# Appendix: Funnel-assisted collection length in an n-type drift layer

## Statement and conventions

A p⁺/n junction lies at $x=0$, and its n-type drift layer fills $0<x<D$. The uniform donor density is $N_D$, the permittivity is $\varepsilon$, and $q>0$ is the elementary charge. The p⁺ side is doped so heavily that its own depletion layer takes no part of the voltage. Under a reverse voltage $V$ the drift layer is depleted to the depth

$$W=\sqrt{\frac{2\varepsilon V}{qN_D}},\qquad W<D .$$

An ion crosses the junction at normal incidence at time $t=0$ and leaves $\lambda$ electron–hole pairs per unit depth. The electric field points from the n side to the p⁺ side, along $-x$. Its magnitude is called $F\ge 0$. Holes therefore drift towards the junction with speed $\mu_pF$, and electrons drift away from it with speed $\mu_nF$. The mobility ratio is

$$r=\frac{\mu_p}{\mu_n}.$$

The prompt charge $Q$ is the hole charge delivered to the p⁺ side by drift until the depletion layer is restored. The collection length $L_c$ is the depth of track that holds this charge, $Q=q\lambda L_c$ for uniform $\lambda$. The result is

$$\boxed{L_c=\left(1+\frac{\mu_p}{\mu_n}\right)W}$$

The depletion layer itself contributes $W$, and the funnel below it contributes $rW$. The funnel contribution tends to zero relative to $W$ as $\mu_p/\mu_n\to0$.

## Derivation I: carrier balance above a fixed plane

This route counts carriers in the slab $0<x<W$. It needs neither the field profile nor the time course.

Let $n(x,t)$ and $p(x,t)$ be the numbers of track electrons and holes per unit depth. The slab holds

$$N(t)=\int_0^W n\,dx,\qquad P(t)=\int_0^W p\,dx .$$

Just after the strike, $N(0)=P(0)=\lambda W$. Once the depletion layer is restored, at a time $t_f$ that may be infinite, the slab is free of mobile carriers and $N(t_f)=P(t_f)=0$.

**Electrons.** The p⁺ side supplies no electrons, and the field keeps the track electrons from entering it. Without recombination, electrons leave the slab through the plane $x=W$ alone. With $\Gamma_n$ as their crossing rate in the direction of increasing $x$,

$$\frac{dN}{dt}=-\Gamma_n .$$

Integration from $0$ to $t_f$ gives

$$\int_0^{t_f}\Gamma_n\,dt=\lambda W. \tag{1}$$

Every electron created in the slab must pass this plane before the layer is restored.

**Holes.** Holes enter the slab from below at a rate $\Gamma_p$ and leave it into the p⁺ side at a rate $C$:

$$\frac{dP}{dt}=\Gamma_p-C .$$

Integration gives the number of collected holes,

$$\int_0^{t_f}C\,dt=\lambda W+\int_0^{t_f}\Gamma_p\,dt. \tag{2}$$

The first term is the charge created in the depletion layer. The second is the charge drawn up from below it.

**Link between the two flows.** At $x=W$ both carriers drift in the same field, so that

$$\Gamma_n=\mu_nF\,n(W,t),\qquad \Gamma_p=\mu_pF\,p(W,t).$$

The track is a quasi-neutral plasma whose density far exceeds the doping, hence $n(W,t)=p(W,t)$ while current flows there. The ratio of the two rates is then

$$\Gamma_p=r\,\Gamma_n. \tag{3}$$

The total track current through the plane is $I=q(\Gamma_n+\Gamma_p)=q(1+r)\Gamma_n$. A fraction $1/(1+r)$ of it clears electrons from the slab, and the remaining fraction $r/(1+r)$ brings holes into it. This is the balance between track current and restoration of the layer.

**Result.** Equations (1) and (3) give $\int\Gamma_p\,dt=r\lambda W$. Equation (2) then becomes

$$\frac{Q}{q}=\lambda W+r\lambda W=\lambda(1+r)W .$$

Division by $\lambda$ yields $L_c=(1+r)W$.

If $\lambda$ varies with depth, the same steps give

$$\int_0^{L_c}\lambda(x)\,dx=(1+r)\int_0^W\lambda(x)\,dx .$$

Uniform generation is thus needed in this route for the last step, where the charge is converted into a length.

## Derivation II: carrier trajectories and a moving depletion edge

This route follows individual carriers. It finds the deepest hole that reaches the restored layer, and it obtains the final position of the layer's edge from the voltage across the track.

**Field in the plasma.** With drift as the transport mechanism and no recombination, the continuity equations are

$$\frac{\partial n}{\partial t}=-\mu_n\frac{\partial(nF)}{\partial x},\qquad
\frac{\partial p}{\partial t}=+\mu_p\frac{\partial(pF)}{\partial x}.$$

In the plasma $n=p$, so the left sides are equal. Subtraction gives

$$(\mu_n+\mu_p)\frac{\partial(nF)}{\partial x}=0 .$$

Hence $nF$ does not depend on depth, and either continuity equation then gives $\partial n/\partial t=0$. A plasma that starts with uniform density $\lambda$ keeps it. Its field is therefore uniform in depth, $F=F(t)$.

**Trajectories.** Define the accumulated drift integral

$$S(t)=\int_0^tF(t')\,dt' .$$

An electron that starts at $x_0$ is found at $x_0+\mu_nS$. A hole that starts at $x_0$ is found at $x_0-\mu_pS$ as long as it remains in the plasma. The uppermost electron starts at $x_0=0$, and no electron follows it from the p⁺ side. The plasma therefore has an upper edge at

$$a(t)=\mu_nS(t). \tag{4}$$

Above this edge the donors are uncompensated, and the depletion layer has been re-established to the depth $a$. A hole that passes the edge enters a field directed to the p⁺ side and is collected. A hole from $x_0$ passes the edge when

$$x_0-\mu_pS=\mu_nS .$$

With equation (4), its starting depth is

$$x_0=(\mu_n+\mu_p)S=(1+r)\,a. \tag{5}$$

Holes from smaller depths have already passed. The collected depth is thus $(1+r)$ times the depth of the re-established layer at every stage.

**Final position of the edge.** Let the field $F$ extend from the junction to a depth $\ell(t)$. Below that depth the current spreads sideways into the n-type layer, and the voltage drop there is left out. Let the charge of the holes in transit through the cleared layer also be left out for the moment. Gauss's law gives the field magnitude in $0<x<a$ as

$$F+\frac{qN_D}{\varepsilon}(a-x).$$

Integration over the cleared layer and the plasma gives the voltage

$$V=\int_0^a\left[F+\frac{qN_D}{\varepsilon}(a-x)\right]dx+F(\ell-a)
=F\ell+\frac{qN_Da^2}{2\varepsilon}.$$

Because $qN_DW^2/(2\varepsilon)=V$, this becomes

$$F=\frac{V}{\ell}\left(1-\frac{a^2}{W^2}\right). \tag{6}$$

The voltage left for the track falls as the depletion layer grows, and it vanishes at $a=W$. Equation (4) gives $da/dt=\mu_nF$, and therefore

$$\frac{da}{dt}=\frac{\mu_nV}{\ell}\left(1-\frac{a^2}{W^2}\right).$$

Separation of variables with $a(0)=0$ yields

$$a(t)=W\tanh\left(\frac{\mu_nV}{W}\int_0^t\frac{dt'}{\ell(t')}\right). \tag{7}$$

If $\ell$ stays below a fixed bound, the integral grows without limit and $a\to W$. Equation (5) then gives

$$L_c=(1+r)W ,$$

in agreement with the first derivation.

**Holes in transit.** These holes carry positive charge, as the donors do. They support part of $V$, lower $F$ at a given $a$, and so slow the edge. For bounded $\ell$ the rest position is unchanged: at rest $F=0$, no current flows, no holes are in transit, and the donors alone support $V$, which requires $a=W$. The time law (7) thus depends on the neglect of the transit charge, whereas the final length requires that $\ell$ is bounded and the edge comes to rest.

**Current pulse.** For constant $\ell$, equation (7) simplifies to

$$a(t)=W\tanh\frac{t}{\tau},\qquad \tau=\frac{\ell W}{\mu_nV}.$$

The plasma current is

$$I(t)=q\lambda(\mu_n+\mu_p)F=q\lambda(\mu_n+\mu_p)\frac{V}{\ell}\,\mathrm{sech}^2\frac{t}{\tau}.$$

Since $\int_0^\infty\mathrm{sech}^2(t/\tau)\,dt=\tau$, the charge in the pulse is

$$\int_0^\infty I\,dt=q\lambda(\mu_n+\mu_p)\frac{V\tau}{\ell}=q\lambda(1+r)W .$$

The effective length $\ell$ cancels. It sets the duration and height of the pulse, but not its charge.

## Evaluation for a thick SiC drift layer

Consider a model of a 4H-SiC drift layer with thickness 100 µm, in a device rated at 10 kV and biased at 1 kV. The following parameters are assumed.

| Assumed parameter | Value |
|---|---|
| Relative permittivity | 10 |
| Donor density $N_D$ | 10¹⁵ cm⁻³ |
| Electron mobility $\mu_n$ | 800 cm² V⁻¹ s⁻¹ |
| Hole mobility $\mu_p$ | 100 cm² V⁻¹ s⁻¹ |
| Pair density $\lambda$ | 6 × 10⁵ µm⁻¹ |
| Track radius | 0.1 µm |

**Voltage.** The built-in potential is left out of $V$. If the Fermi level lies within the band gap $E_g$ on both sides of the junction, the built-in potential is less than $E_g/q$. The inequality $\sqrt{1+y}-1<y/2$ for $y>0$ then bounds the relative increase of $W$ by $E_g/(2qV)$. With the band gap 3.26 eV (compiled value, Deguchi 2016), this bound is 0.163 percent.

**Plasma density.** The number of donors within the track's cross-section, per unit depth, is 5.24 × 10⁻⁵ of the number of pairs. The model thus meets the condition that the plasma density far exceeds the doping.

**Lengths and charge.** The formulas give these values for the model:

| Quantity | Value |
|---|---|
| Depletion width $W$ | 33.2 µm |
| Mobility ratio $r$ | 0.125 |
| Funnel contribution $rW$ | 4.16 µm |
| Collection length $L_c$ | 37.4 µm |
| Prompt charge $q\lambda L_c$ | 3.60 pC |

The funnel raises the prompt charge by 12.5 percent above the charge created in the depletion layer.

**Time scale.** With the further assumption $\ell=D$ and without the transit charge, $\tau$ is 41.6 ps. The edge reaches the fraction 0.9 of its final depth after 61.2 ps. A hole created at a depth of 20 µm passes the edge after 24.8 ps, from $t=\tau\,\mathrm{artanh}(x_0/L_c)$.

How deep can a hole start and still be met by the advancing depletion edge? The plot follows the edge and two holes, which start at $L_c$ and at $D/2$, for $V$ = 1 kV, $r$ = 0.125 and the other model parameters above, again with $\ell=D$ and without the transit charge. The edge and the hole from $L_c$ approach the same depth $W$, whereas the hole from $D/2$ remains deeper than the edge and is not collected.

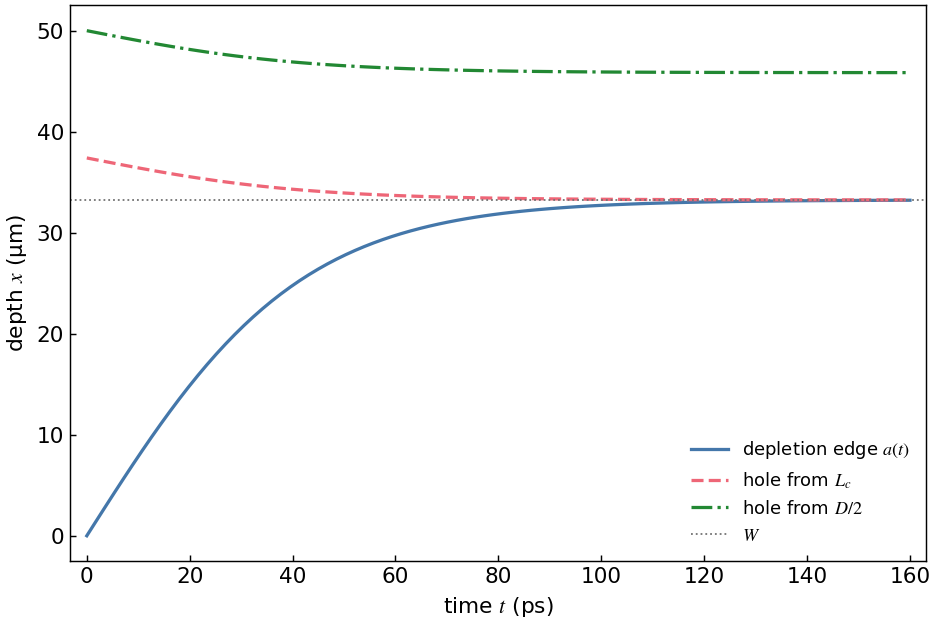

**Voltage range.** The holes collected from the greatest depth start at $L_c$, so the plasma in the drift layer must reach at least that far. A track confined to the drift layer therefore requires $L_c\le D$, or

$$V\le\frac{1}{(1+r)^2}\,\frac{qN_DD^2}{2\varepsilon}.$$

For the model this limit is 7.15 kV, and the chosen bias satisfies it. Full depletion of the drift layer occurs at 9.05 kV. At the rated voltage the condition $W<D$ is therefore violated, and the result does not apply to this model.

**Opposite polarity.** In an n⁺/p junction, electrons are collected and holes must be cleared from the depletion layer. Exchange of the two carriers in either derivation gives $L_c=(1+\mu_n/\mu_p)W$. With the same assumed mobilities and a track of sufficient length, the factor is 9, compared with 1.12 for the p⁺/n junction. The slower carrier controls the clearing in one case and the supply to the collecting contact in the other.

## What each route assumes

Both derivations rest on these premises:

- The track is normal to the junction, and the terminal voltage is constant.
- Recombination is absent during the prompt stage.
- The p⁺ side accepts holes, supplies no electrons and receives none from the track.
- Drift carries both species, and diffusion along the track is left out.
- The plasma is quasi-neutral, with a density far above the doping.
- The ratio $\mu_p/\mu_n$ is constant. The separate mobilities may vary with field as long as their ratio does not, since both routes to the length compare the two drifts in the same field.

**Derivation I** further assumes that the carriers crossing $x=W$ do so within the plasma, where $n=p$ holds until the slab is cleared. It takes the restored layer, free of carriers down to $W$, as the final state. It requires no uniform field, no value of $\ell$ and no time law. Uniform $\lambda$ enters when charge is converted into length.

**Derivation II** further assumes a uniform initial plasma, from which the uniform field follows. The plasma must extend far enough for holes from $(1+r)W$ to remain in it until they meet the edge. The final depth $W$ is derived here from the voltage balance, provided that $\ell$ is bounded and the edge comes to rest. The explicit time law requires in addition constant $\mu_n$ and a cleared layer whose space charge is that of the donors. The quoted times use $\ell=D$.

The first route thus obtains the length from conserved carrier numbers with a prescribed final state. The second obtains it from the meeting point of hole trajectories with an edge whose rest position follows from electrostatics.